# Where does the energy of a human-body pulse go?

## The problem

A human-body-model source is a capacitor $C$ in series with a body resistance $R$. It is charged to $V_0$ and then discharged into a model silicon diode that protects a circuit input. While it conducts, the diode has the terminal voltage

$$v_\mathrm{d}=V_\mathrm{h}+R_\mathrm{d}\,i ,$$

with a constant clamping voltage $V_\mathrm{h}$ and a constant on-resistance $R_\mathrm{d}$. The current $i$ is positive when it flows from the source into the clamp.

| Quantity | Value | Status |
|---|---|---|
| $C$ | 100 pF | given |
| $R$ | 1500 Ω | given |
| $V_0$ | 2 kV | given |
| $V_\mathrm{h}$, forward direction | 0.8 V | assumed |
| $R_\mathrm{d}$ | 2 Ω | assumed |
| $V_\mathrm{h}$, reverse breakdown | 10 V | assumed |

The circuit has no inductance, the clamp has no capacitance, and all the current passes through the clamp.

For a pulse in the forward direction, find:

1. the peak current and the time constant;
2. the energy delivered to the diode;
3. the energy delivered to the body resistance, and the energy left on the capacitor;
4. the on-resistance at which the two parts of the diode's energy are equal.

Then:

5. reverse the polarity of the pulse, keep $R_\mathrm{d}$ the same, and find the diode's energy again.

## Step 1: the current

**Predict:** at what voltage does the capacitor stop discharging?

Let $v$ be the capacitor voltage. Around the loop,

$$v=V_\mathrm{h}+(R+R_\mathrm{d})\,i,\qquad i=-C\frac{dv}{dt}.$$

The current vanishes when $v=V_\mathrm{h}$, so the capacitor stops there and not at zero. Combining the two equations gives

$$\frac{d}{dt}(v-V_\mathrm{h})=-\frac{v-V_\mathrm{h}}{\tau},\qquad \tau=(R+R_\mathrm{d})C .$$

With $v(0)=V_0>V_\mathrm{h}$, the solution is

$$i(t)=I_0e^{-t/\tau},\qquad I_0=\frac{V_0-V_\mathrm{h}}{R+R_\mathrm{d}} .$$

This current is positive at every finite time, so the conducting law of the diode applies throughout.

The numbers are:

- $I_0$ = 1.9992 kV / 1.502 kΩ = 1.33 A
- $\tau$ = 1.502 kΩ × 100 pF = 150 ns

## Step 2: the energy delivered to the diode

**Predict:** is it enough to divide the stored energy $\tfrac12CV_0^2$ in the ratio of the resistances?

That rule would give the diode

$$\frac12CV_0^2\,\frac{R_\mathrm{d}}{R+R_\mathrm{d}},$$

which is 266 nJ. To test it, integrate the power at the diode terminals:

$$E_\mathrm{d}=\int_0^\infty (V_\mathrm{h}+R_\mathrm{d}i)\,i\,dt
=V_\mathrm{h}\int_0^\infty i\,dt+R_\mathrm{d}\int_0^\infty i^2\,dt .$$

The first integral is the charge that passes:

$$Q=I_0\tau=C(V_0-V_\mathrm{h}).$$

The second contains $e^{-2t/\tau}$, whose integral is $\tau/2$:

$$\int_0^\infty i^2\,dt=\frac{I_0^2\tau}{2}=\frac{C(V_0-V_\mathrm{h})^2}{2(R+R_\mathrm{d})}.$$

Together they give

$$\boxed{E_\mathrm{d}=C(V_0-V_\mathrm{h})\left[V_\mathrm{h}+\frac{(V_0-V_\mathrm{h})R_\mathrm{d}}{2(R+R_\mathrm{d})}\right]}$$

The charge is $Q$ = 100 pF × 1.9992 kV = 199.9 nC. The two parts of the energy are:

- constant-voltage part: $QV_\mathrm{h}$ = 199.9 nC × 0.8 V = 160 nJ
- resistive part: $\tfrac12QR_\mathrm{d}I_0$ = ½ × 199.9 nC × 2 Ω × 1.331 A = 266 nJ

Their sum is $E_\mathrm{d}$ = 426 nJ. The resistance ratio alone underestimates the diode's energy because it omits the work done against $V_\mathrm{h}$.

**Pause and check:** can you get the same result without a time integral?

After a charge $q$ has passed, $v=V_0-q/C$. The current therefore falls linearly with $q$, and so does the diode voltage. It starts at $V_\mathrm{h}+R_\mathrm{d}I_0$ = 3.46 V and ends at $V_\mathrm{h}$ = 0.8 V. Its mean over the charge is the midpoint,

$$U=V_\mathrm{h}+\tfrac12R_\mathrm{d}I_0 ,$$

which is 2.13 V. This is the square bracket in the boxed formula, and $E_\mathrm{d}=QU$.

## Step 3: the rest of the energy

**Predict:** which element receives most of the stored energy?

The body resistance carries the same current, so

$$E_R=R\int_0^\infty i^2\,dt=\frac{C(V_0-V_\mathrm{h})^2R}{2(R+R_\mathrm{d})}.$$

The capacitor keeps $E_\mathrm{left}=\tfrac12CV_\mathrm{h}^2$. The budget closes algebraically:

$$E_R+E_\mathrm{d}=\tfrac12C(V_0-V_\mathrm{h})^2+CV_\mathrm{h}(V_0-V_\mathrm{h})
=\tfrac12CV_0^2-\tfrac12CV_\mathrm{h}^2 .$$

| Destination | Energy |
|---|---|
| Body resistance | 199.574 µJ |
| Diode | 0.426 µJ |
| Left on the capacitor | 32 pJ |
| Initially stored | 200.000 µJ |

The body resistance receives most of the energy. The diode's share is 0.213 % of the energy initially stored.

## Step 4: when are the diode's two parts equal?

**Predict:** the resistive part is the larger one here. Must $R_\mathrm{d}$ rise or fall to make the parts equal?

Setting the two terms in the bracket equal gives

$$2V_\mathrm{h}(R+R_\mathrm{d})=(V_0-V_\mathrm{h})R_\mathrm{d}
\quad\Rightarrow\quad
R_\mathrm{d}^*=\frac{2V_\mathrm{h}R}{V_0-3V_\mathrm{h}},\qquad V_0>3V_\mathrm{h}.$$

For the forward pulse, $R_\mathrm{d}^*$ = 1.20 Ω. This lies below the assumed 2 Ω, so the on-resistance must fall. At $R_\mathrm{d}^*$ each part equals $QV_\mathrm{h}$, and the diode receives $2QV_\mathrm{h}$ = 320 nJ.

Lowering $R_\mathrm{d}$ further reduces the resistive part towards zero. The constant-voltage part, 160 nJ, remains, because $Q$ does not depend on $R_\mathrm{d}$.

The rising resistive part crosses the level constant-voltage part at $R_\mathrm{d}^*$ = 1.20 Ω. Both parts and their sum $E_\mathrm{d}$ are plotted against the on-resistance for the forward pulse, with $C$ = 100 pF, $R$ = 1500 Ω, $V_0$ = 2 kV and $V_\mathrm{h}$ = 0.8 V held fixed. Towards $R_\mathrm{d}=0$ the total falls to the constant-voltage part.

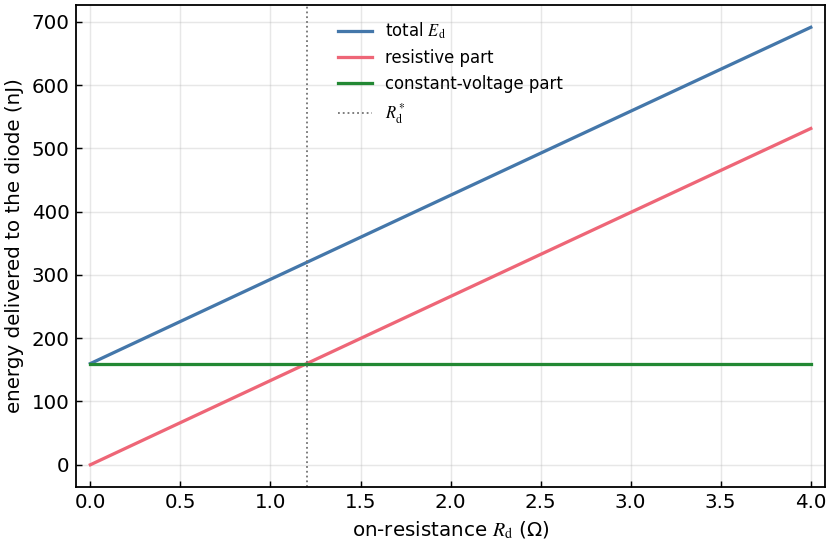

## Step 5: reverse the pulse

**Predict:** a higher clamping voltage lets less charge through. Does the diode then receive less energy?

Take voltages and current as positive in the new direction of flow. The derivation is unchanged, with $V_\mathrm{h}$ now equal to the assumed breakdown voltage of 10 V:

- charge: 100 pF × 1.990 kV = 199.0 nC
- mean diode voltage over the charge: 11.32 V
- diode energy: 199.0 nC × 11.32 V = 2.25 µJ

The charge falls, but the mean voltage rises by a larger factor. The diode receives 5.29 times the energy of the forward pulse.

## Answers

1. The peak current is 1.33 A and the time constant is 150 ns.
2. The diode receives 426 nJ.
3. The body resistance receives 199.574 µJ, and 32 pJ stays on the capacitor.
4. The two parts of the diode's energy are equal at 1.20 Ω.
5. In reverse breakdown the diode receives 2.25 µJ.

These values belong to the model diode with its assumed clamping voltages and on-resistance.